Quadrature squeezing in resonance fluorescence and its response to drive, phase, dephasing and aperture

Model

A Rb atom rests at the common focus of two identical lossless lenses. It is modelled as a closed two-level system with states |g⟩ and |e⟩ and a circular dipole that rotates about the lens axis. Frequencies are measured against the spontaneous decay rate Γ, and all numbers below belong to this model.

Let σ = |g⟩⟨e|. A classical drive has real Rabi frequency Ω, with Ω² proportional to the intensity, and detuning Δ = ω_laser − ω_atom. In the frame of the drive and in the rotating-wave approximation,

H = −ħΔ σ†σ + (ħΩ/2)(σ + σ†).

Damping is Markovian. Pure dephasing at rate γ_d acts while the drive is on, so the coherence decays at γ = Γ/2 + γ_d. With p = ρ_ee = ⟨σ†σ⟩, the Bloch equations are

d⟨σ⟩/dt = (iΔ − γ)⟨σ⟩ + i(Ω/2)(2p − 1),
dp/dt = −Γp − Ω Im⟨σ⟩.

Define the saturation parameter s = Ω²γ/[Γ(γ² + Δ²)] and the ratio κ = Γ/(2γ), which equals 1 without dephasing. Setting both derivatives to zero gives

p = s/[2(1 + s)],  ⟨σ⟩ = −iΩ/[2(1 + s)(γ − iΔ)].  (1)

The coherent fraction of the emission is therefore

f = |⟨σ⟩|²/p = κ/(1 + s).  (2)

The normally ordered variance

Take the quadrature X = (σ exp(iφ) + σ† exp(−iφ))/2. Normal ordering places σ† to the left of σ, and σ² = 0, so ⟨:X²:⟩ = p/2. The mean is ⟨X⟩ = |⟨σ⟩| cos δ, where by (1)

δ = φ + arg⟨σ⟩ = φ − π/2 + arctan(Δ/γ).

The normally ordered variance V = ⟨:X²:⟩ − ⟨X⟩² becomes

V = p(1/2 − f cos²δ) = s(1 + s − 2q)/[4(1 + s)²],  with q = κ cos²δ.  (3)

A driven atom thus has V < 0 when f cos²δ exceeds 1/2. The least value over φ lies at δ = 0, and without dephasing it is

V = (ρ_ee − 2|⟨σ⟩|²)/2 = s(s − 1)/[4(1 + s)²],  (4)

which is negative for 0 < s < 1. From (3), ∂V/∂s = [(2q + 1)s − (2q − 1)]/[4(1 + s)³]. For q > 1/2 the minimum over s is then

V_min = −(2q − 1)²/(32q)  at  s = (2q − 1)/(2q + 1).  (5)

For q = 1 this is −1/32 at s = 1/3.

From the atom to the detected light

To compare V with the vacuum noise we need a normalized field mode. Let the drive and the dephasing be switched off abruptly once the steady state is reached. The component |g⟩ then emits nothing, and |e⟩ emits one photon with amplitude envelope √Γ exp(−Γt/2). The parts of this wave packet collected by the two lenses are combined without loss into one mode a, with [a, a†] = 1. An ideal homodyne detector measures it with a matched local oscillator, whose phase φ is referred to the drive at switch-off.

If the photon enters this mode with probability η, then ⟨a⟩ = √η⟨σ⟩, ⟨a†a⟩ = ηp and ⟨a²⟩ = 0. The quadrature X_a = (a exp(iφ) + a† exp(−iφ))/2 obeys X_a² = :X_a²: + 1/4. Its variance, and the relative departure R of that variance from the vacuum value 1/4, are

Var X_a = 1/4 + ηV,  R = 4ηV.  (6)

Negative R means squeezing. The circular dipole radiates the fraction 3(1 + cos²θ)/(16π) per unit solid angle, with θ measured from the lens axis. Integration over two cones of numerical aperture A in vacuum gives

η = 1 − (3u + u³)/4,  with u = √(1 − A²).  (7)

Question

In the reference state Δ = 0, γ_d = 0, Ω² = Γ²/6 and φ = π/2. Hence s = 1/3, p = 1/8, f = 3/4, δ = 0 and V₀ = −1/32. An assumed aperture A = 0.75 gives η = 0.432 and R = −5.39 %.

Predict the sign and size of the response to each of the following changes, first by reasoning and then by calculation. Each starts from the reference state.

(a) The drive intensity is halved, doubled, or raised sixfold.
(b) The local oscillator phase is shifted by 30°.
(c) The drive is detuned to Δ = Γ/2 at fixed intensity.
(d) Dephasing γ_d = Γ/4 is added at fixed intensity.
(e) The aperture is raised to A = 0.9 at fixed Ω.

(a) Intensity

Reasoning. By (3), V is the population times a margin set by the coherent fraction. A weaker drive improves the margin but lowers the population, and a stronger one does the reverse. The reference state is the optimum, so both changes raise V, and the response starts at second order. Expanding (4) in y = ln(3s) gives V/V₀ ≈ 1 − 9y²/16, which predicts a loss of about 27 % of the squeezing for a factor of two either way. At threefold intensity f reaches 1/2, so at sixfold intensity the sign must be reversed.

Calculation. For s = 1/6, equation (4) gives V = −0.0255 and R = −4.40 %, a loss of 18 %. For s = 2/3 it gives V = −0.0200 and R = −3.45 %, a loss of 36 %. The estimate lies between these two losses. For s = 2, V = +0.0556 and R = +9.59 %, so the noise exceeds that of the vacuum.

(b) Local oscillator phase

Reasoning. The atomic state is unchanged, but a smaller part of the mean dipole lies along the measured quadrature. The product f cos²δ falls from 3/4 to 9/16. Its margin above 1/2 shrinks from 1/4 to 1/16, so one quarter of the squeezing should remain.

Calculation. At s = 1/3, equation (3) reads V = (2 − 3cos²δ)/32. This gives V = −0.00781 and R = −1.35 %. The squeezing vanishes at cos²δ = 2/3, that is, at |δ| = 35.3°.

(c) Detuning

Reasoning. Detuning lowers s and also turns the dipole phase. At Δ = Γ/2 it halves s and turns the phase by 45°. With φ unchanged, cos²δ = 1/2, and since f < 1 the variance must become positive. If φ is readjusted, the result must equal that for halved intensity in (a).

Calculation. With s = 1/6 and q = 1/2, equation (3) gives V = +0.00510 and R = +0.881 %. Setting φ = π/4 restores δ = 0 and gives R = −4.40 %. Doubling the intensity as well restores s = 1/3 and V = −1/32. The effect of detuning can thus be compensated in full.

(d) Dephasing

Reasoning. Dephasing lowers κ from 1 to 2/3. At unchanged s this would put f at the threshold 1/2. The broader line also lowers s, however, which lifts f slightly above the threshold. We expect V to stay negative but to lose most of its magnitude.

Calculation. On resonance s = Ω²/(Γγ) = 2/9, so f = 6/11. Equation (3) gives V = −0.00413 and R = −0.713 %, which is 13 % of the reference squeezing. By (5) with q = 2/3, the best drive is now s = 1/7, reached at 0.643 times the reference intensity. It yields V = −0.00521 and R = −0.899 %, so readjusting the drive does not recover the reference value. For γ_d ≥ Γ/2 we have q ≤ 1/2, and (3) is positive for every nonzero drive, at any detuning and phase.

(e) Aperture

Reasoning. At fixed Ω the atomic state and V are unchanged, so R keeps its sign and grows in proportion to η. The collected solid angle is proportional to 1 − u and grows by a factor of 1.67. The added rays lie farther from the axis, where the dipole radiates less, so the gain in squeezing must be smaller than this factor.

Calculation. Equation (7) gives η = 0.652, a gain of a factor of 1.51, and R = −8.15 %. As A approaches 1, η approaches 1 and R approaches −1/8. Since η ≤ 1 and V ≥ −1/32 by (5), the variance of the mode a cannot fall below 1/4 − 1/32 = 7/32 under any of these changes.

The relative departure R from the vacuum noise is plotted against drive intensity for each of the five cases, with Δ = 0, γ_d = 0, φ = π/2 and A = 0.75 unless the label says otherwise. The phase shift and dephasing make the minimum shallower and move it to weaker drive, while detuning to Δ = Γ/2 at unchanged φ leaves R positive at every intensity. The larger aperture only scales curve (a) by a factor of 1.51, so the minimum stays at the reference intensity and the squeezing still ends at three times that intensity.

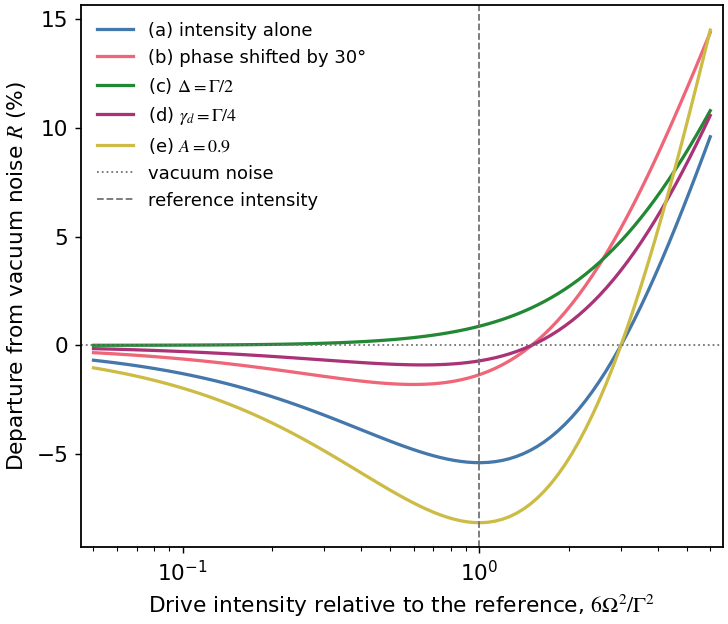

